# Coupling-constant metamorphosis: from oscillators to Coulomb problems

## Premises

I set $\hbar$ and the particle mass equal to 1. On a region of $\mathbb R^D$ with volume element $d\tau$ I take

$$H(\alpha)=H_0+\alpha U,\qquad H_0=-\tfrac12\Delta+V_0,\qquad \alpha>0 .$$

The real functions $V_0\ge 0$ and $U$ do not depend on $\alpha$, and $U>0$ except at isolated points. I call $\psi$ admissible if it vanishes on any walls and $\int(|\nabla\psi|^2+V_0|\psi|^2+U|\psi|^2)\,d\tau$ is finite, and I pose every eigenvalue problem on this class. I assume that admissible functions are square integrable and that $H(\alpha)$ has a discrete spectrum with differentiable branches $E_\nu(\alpha)$, where $\nu$ collects the quantum numbers.

In my applications $U=u^2$, with $\mathbf u$ the position vector. Square integrability then follows by expanding $\int|\nabla\psi+\mathbf u\psi|^2d\tau\ge0$ and integrating the cross term by parts:

$$D\int|\psi|^2d\tau\le\int\left(|\nabla\psi|^2+u^2|\psi|^2\right)d\tau .$$

## 1. Exchanging energy and coupling

I fix a real number $E$ and define the Stäckel transform

$$\tilde H=U^{-1}(H_0-E).$$

It is symmetric in the weighted product $\langle\chi,\psi\rangle_U=\int\bar\chi\psi\,U\,d\tau$, because the weight cancels $U^{-1}$ and leaves the symmetric operator $H_0-E$. The definition gives the identity

$$H(\alpha)-E=U(\tilde H+\alpha).$$

Since $U$ is nonzero almost everywhere, $H(\alpha)\psi=E\psi$ is equivalent to $\tilde H\psi=-\alpha\psi$. Both problems have the same admissible functions, so the two eigenspaces coincide. The negative eigenvalues of $\tilde H$, with their multiplicities, are therefore

$$\varepsilon_\nu=-\alpha_\nu(E),\qquad\text{where}\quad E_\nu(\alpha_\nu)=E. \tag{1}$$

The Hellmann–Feynman theorem, applied to an eigenfunction on the branch $\nu$, gives

$$\frac{dE_\nu}{d\alpha}=\frac{\int U|\psi|^2d\tau}{\int|\psi|^2d\tau}=\frac1{\langle U^{-1}\rangle_U}>0, \tag{2}$$

where $\langle\cdot\rangle_U$ is the normalized mean in the weighted product. Each branch is strictly increasing and contributes at most one root to (1). The old energy $E$ has become the coupling of the potential $-E/U$, and the old coupling has become minus the new energy.

## 2. Carrying over the integrals

Suppose $L(\alpha)=L_0+\alpha W$ commutes with $H(\alpha)$ for every $\alpha$, where $L_0$ is a second-order differential operator and $W$ is a function, both independent of $\alpha$. I read commutators as identities between differential operators on smooth functions, away from the singular points. As $[U,W]=0$, the terms of order $\alpha^0$ and $\alpha^1$ give

$$[H_0,L_0]=0,\qquad [H_0,W]+[U,L_0]=0 .$$

Substituting $H_0=U\tilde H+E$ turns these into

$$U[\tilde H,L_0]+[U,L_0]\tilde H=0,\qquad [U,L_0]=-U[\tilde H,W].$$

I insert the second relation in the first and divide by $U$, which leaves $[\tilde H,L_0]-[\tilde H,W]\tilde H=0$. Since $[\tilde H,W\tilde H]=[\tilde H,W]\tilde H$, this says

$$[\tilde H,\tilde L]=0,\qquad \tilde L=L_0-W\tilde H. \tag{3}$$

The rule is to replace $\alpha$ by $-\tilde H$, placed to the right of $W$. The operator $\tilde L$ is again of at most second order. On an eigenfunction with $\tilde H\psi=-\alpha\psi$ it acts as $L(\alpha)$, so its eigenvalues carry over too.

## 3. The planar radial problem

Both applications reduce to one radial equation. I write $\alpha=\omega^2/2$ with $\omega>0$ and use plane polar coordinates $(s,\vartheta)$. An angular factor with eigenvalue $\lambda^2$, $\lambda\ge0$, leaves

$$-\tfrac12\left(R''+\frac{R'}s\right)+\left(\frac{\lambda^2}{2s^2}+\frac{\omega^2s^2}2\right)R=ER .$$

With $y=\omega s^2$ and $R=s^\lambda e^{-y/2}F(y)$ this becomes Laguerre's equation,

$$yF''+(\lambda+1-y)F'+\left(\frac E{2\omega}-\frac{\lambda+1}2\right)F=0 .$$

Its polynomial solutions $F=L_{n_r}^{\lambda}(y)$ arise when the last bracket equals $n_r=0,1,2,\dots$, that is,

$$E=\omega(2n_r+\lambda+1). \tag{4}$$

The Laguerre polynomials are complete for the weight $y^\lambda e^{-y}$, so (4) is the whole radial spectrum.

## 4. The Tremblay–Turbiner–Winternitz system

On the wedge $0<\vartheta<\pi/(2k)$, with $k>1/2$ and $a,b>1/2$, I take $U=s^2$ and

$$V_0=\frac{k^2B(k\vartheta)}{2s^2},\qquad B(\xi)=\frac{a^2-\frac14}{\cos^2\xi}+\frac{b^2-\frac14}{\sin^2\xi}.$$

The operator $X=-\partial_\vartheta^2+k^2B(k\vartheta)$ commutes with $H(\alpha)$ and separates the variables. In $X\Phi=\lambda^2\Phi$ I put $t=\sin^2k\vartheta$ and

$$\Phi=(\cos k\vartheta)^{a+1/2}(\sin k\vartheta)^{b+1/2}G(t),$$

which extracts the powers that vanish at the walls. The result is the hypergeometric equation

$$t(1-t)G''+[b+1-(a+b+2)t]G'+\tfrac14\left[\frac{\lambda^2}{k^2}-(a+b+1)^2\right]G=0 .$$

A polynomial solution of degree $n_\phi=0,1,2,\dots$ requires the coefficient of $G$ to equal $n_\phi(n_\phi+a+b+1)$, so $\lambda=k(2n_\phi+a+b+1)$. These solutions are the Jacobi polynomials $P_{n_\phi}^{(b,a)}(1-2t)$, again a complete set. Equation (4) gives

$$E=\omega\left[2n_r+1+k(2n_\phi+a+b+1)\right]. \tag{5}$$

To identify $\tilde H$, I map $z=se^{i\vartheta}$ to $w=z^2/2=re^{i\phi}$, so that $r=s^2/2$ and $\phi=2\vartheta$. With $\kappa=k/2$ the image is the wedge $0<\phi<\pi/(2\kappa)$, and the map is one-to-one because $k>1/2$. It is conformal with $|dw/dz|^2=s^2=U$, whence $\Delta_z=U\Delta_w$ and $U\,d^2z=d^2w$.

The weighted norm is thus the ordinary norm in the $w$ plane, and the kinetic and barrier integrals keep their values. Using $U=2r$ and $k\vartheta=\kappa\phi$, I find

$$\tilde H=-\tfrac12\Delta_w-\frac gr+\frac{\kappa^2}{2r^2}\left[\frac{a^2-\frac14}{\cos^2\kappa\phi}+\frac{b^2-\frac14}{\sin^2\kappa\phi}\right],\qquad g=\frac E2 .$$

For $g>0$ I solve (5) for $\omega$ at $E=2g$. By (1), $\varepsilon=-\omega^2/2$, so the negative spectrum is

$$\boxed{\varepsilon_{n_rn_\phi}=-\frac{g^2}{2\left[n_r+\frac12+\kappa(2n_\phi+a+b+1)\right]^2}} \tag{6}$$

The integral $X$ has $W=0$ and passes over unchanged as $4[-\partial_\phi^2+\kappa^2B(\kappa\phi)]$.

## 5. Hydrogen from the four-dimensional oscillator

Now I take $D=4$, $V_0=0$ and $U=u^2$. With $z_1=u_1+iu_2=s_1e^{i\vartheta_1}$ and $z_2=u_3+iu_4=s_2e^{i\vartheta_2}$, the Kustaanheimo–Stiefel map is

$$x_1+ix_2=\bar z_1z_2,\qquad x_3=\tfrac12(s_1^2-s_2^2),\qquad r=|\mathbf x|=\tfrac12u^2 .$$

A point $\mathbf x$ fixes $s_1$, $s_2$ and the azimuth $\phi=\vartheta_2-\vartheta_1$. Functions of $\mathbf x$ are therefore the functions invariant under a common phase rotation of $z_1$ and $z_2$. This rotation commutes with $H(\alpha)$ and $U$, so I may restrict (1) to the invariant sector.

**Operator.** Each $x_i$ is harmonic in $\mathbf u$, and the gradients are

$$\nabla x_1=(u_3,u_4,u_1,u_2),\quad \nabla x_2=(u_4,-u_3,-u_2,u_1),\quad \nabla x_3=(u_1,u_2,-u_3,-u_4).$$

They are mutually orthogonal with squared length $u^2$. The chain rule then gives $\Delta_u=u^2\Delta_x$ on invariant functions, and

$$\tilde H=-\tfrac12\Delta_x-\frac gr,\qquad g=\frac E2 .$$

**Norm.** The cylindrical radius is $s_1s_2$, and the Jacobian of $(s_1s_2,x_3)$ with respect to $(s_1,s_2)$ has modulus $u^2$. Hence $d^3x=u^2s_1s_2\,ds_1\,ds_2\,d\phi$, and integration over the common phase gives

$$\int u^2|\psi|^2d^4u=2\pi\int|\psi|^2d^3x,\qquad \int|\nabla_u\psi|^2d^4u=2\pi\int|\nabla_x\psi|^2d^3x .$$

The admissible invariant functions are thus the three-dimensional wave functions of finite norm and finite kinetic energy.

**Spectrum.** The oscillator splits as $H(\alpha)=h_1+h_2$, with $h_j=-\frac12\Delta_j+\alpha s_j^2$ and $\Delta_j$ the Laplacian in the $z_j$ plane. Its eigenfunctions are products with angular factor $e^{i(m_1\vartheta_1+m_2\vartheta_2)}$, integer $m_j$, and radial numbers $n_1,n_2$. Invariance requires $m_2=-m_1\equiv m$, which makes the angular factor $e^{im\phi}$. Using (4) twice with $\lambda=|m|$, I obtain

$$E=2n\omega,\qquad n=n_1+n_2+|m|+1 .$$

At $E=2g>0$ the root is $\omega=g/n$, and (1) gives

$$\boxed{\varepsilon_n=-\frac{g^2}{2n^2}} \tag{7}$$

For each $m$ there are $n-|m|$ pairs $(n_1,n_2)$, so the degeneracy is $n+2\sum_{m=1}^{n-1}(n-m)=n^2$. Since $dE/d\alpha=2n/\omega$ and $U=2r$, equation (2) also yields

$$\langle 1/r\rangle=g/n^2. \tag{8}$$

**Inherited integral.** The difference $h_1-h_2$ commutes with $H(\alpha)$ and with the phase rotation. It has $L_0=-\frac12(\Delta_1-\Delta_2)$ and $W=s_1^2-s_2^2=2x_3$. I abbreviate $\partial_i=\partial/\partial x_i$, $\Delta_\perp=\partial_1^2+\partial_2^2$ and $Q=(x_1\partial_1+x_2\partial_2+1)\partial_3$. The chain rule, applied to each plane separately, gives

$$\Delta_1=s_2^2\Delta_\perp+s_1^2\partial_3^2+2Q,\qquad \Delta_2=s_1^2\Delta_\perp+s_2^2\partial_3^2-2Q .$$

Thus $L_0=x_3\Delta_\perp-x_3\partial_3^2-2Q$. Adding $-W\tilde H=x_3\Delta_x+2gx_3/r$, as (3) prescribes, I get

$$-\tfrac12\tilde L=-x_3\Delta_\perp+Q-\frac{gx_3}r\equiv A_3 .$$

With $\mathbf p=-i\nabla_x$ and $\boldsymbol\ell=\mathbf x\times\mathbf p$, this $A_3$ is the third component of the Runge–Lenz vector

$$\mathbf A=\tfrac12(\mathbf p\times\boldsymbol\ell-\boldsymbol\ell\times\mathbf p)-\frac{g\mathbf x}r=\mathbf x\,p^2-(\mathbf x\cdot\mathbf p)\,\mathbf p+i\mathbf p-\frac{g\mathbf x}r .$$

The eigenvalue of $h_1-h_2$ is $2\omega(n_1-n_2)$, so that of $A_3$ is $-g(n_1-n_2)/n$.

## 6. Numerical illustration

I model hydrogen as a spinless, nonrelativistic electron and a point proton, with reduced mass $\mu=m_em_p/(m_e+m_p)$. The length unit is $a_\mu=4\pi\epsilon_0\hbar^2/(\mu e^2)=$ 0.05295 nm, and the energy unit is $\hbar^2/(\mu a_\mu^2)=$ 27.197 eV. In these units $g=1$, so I hold the oscillator energy at $E=$ 2.

I choose $(n_1,n_2,m)=(1,0,1)$, one of the 9 states with $n=3$. Its oscillator branch reaches this energy at $\omega=$ 0.3333, where $\alpha=$ 0.05556. The hydrogen energy is $\varepsilon_3=-\alpha$, or −1.511 eV, and the eigenvalue of $A_3$ is −0.3333.

Each oscillator branch $E=2n\sqrt{2\alpha}$, drawn for $n=1$ to $4$ against a logarithmic coupling axis, rises steadily and crosses the fixed energy $E=2g=$ 2 exactly once. The marked crossings lie at $\alpha=g^2/(2n^2)=-\varepsilon_n$, so the hydrogen binding energies can be read off the coupling axis. My chosen state belongs to the second crossing from the left, at $\alpha=$ 0.05556.

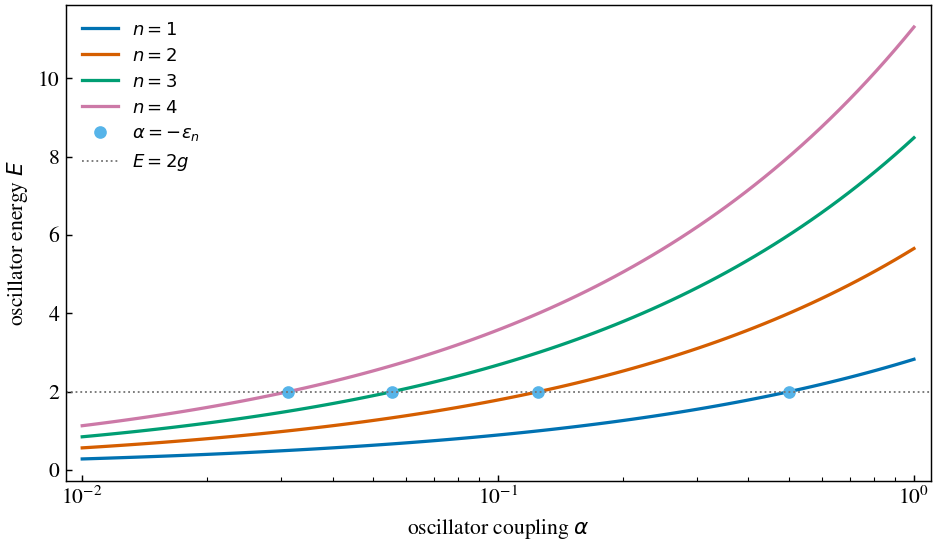

With $L_1^1(y)=2-y$ and $s_1^2=r+x_3$, the oscillator product becomes

$$\psi\propto\bar z_1z_2\,(2-\omega s_1^2)\,e^{-\omega u^2/2}=(x_1+ix_2)\,[2-\omega(r+x_3)]\,e^{-\omega r}.$$

Its exponential decay length is $a_\mu/\omega=$ 0.1588 nm. Integrating this function directly in three dimensions, I find a mean kinetic energy of 1.511 eV and a mean potential energy of −3.022 eV. The potential energy equals $-g^2/n^2$, as (8) requires, and the sum, −1.511 eV, reproduces (7).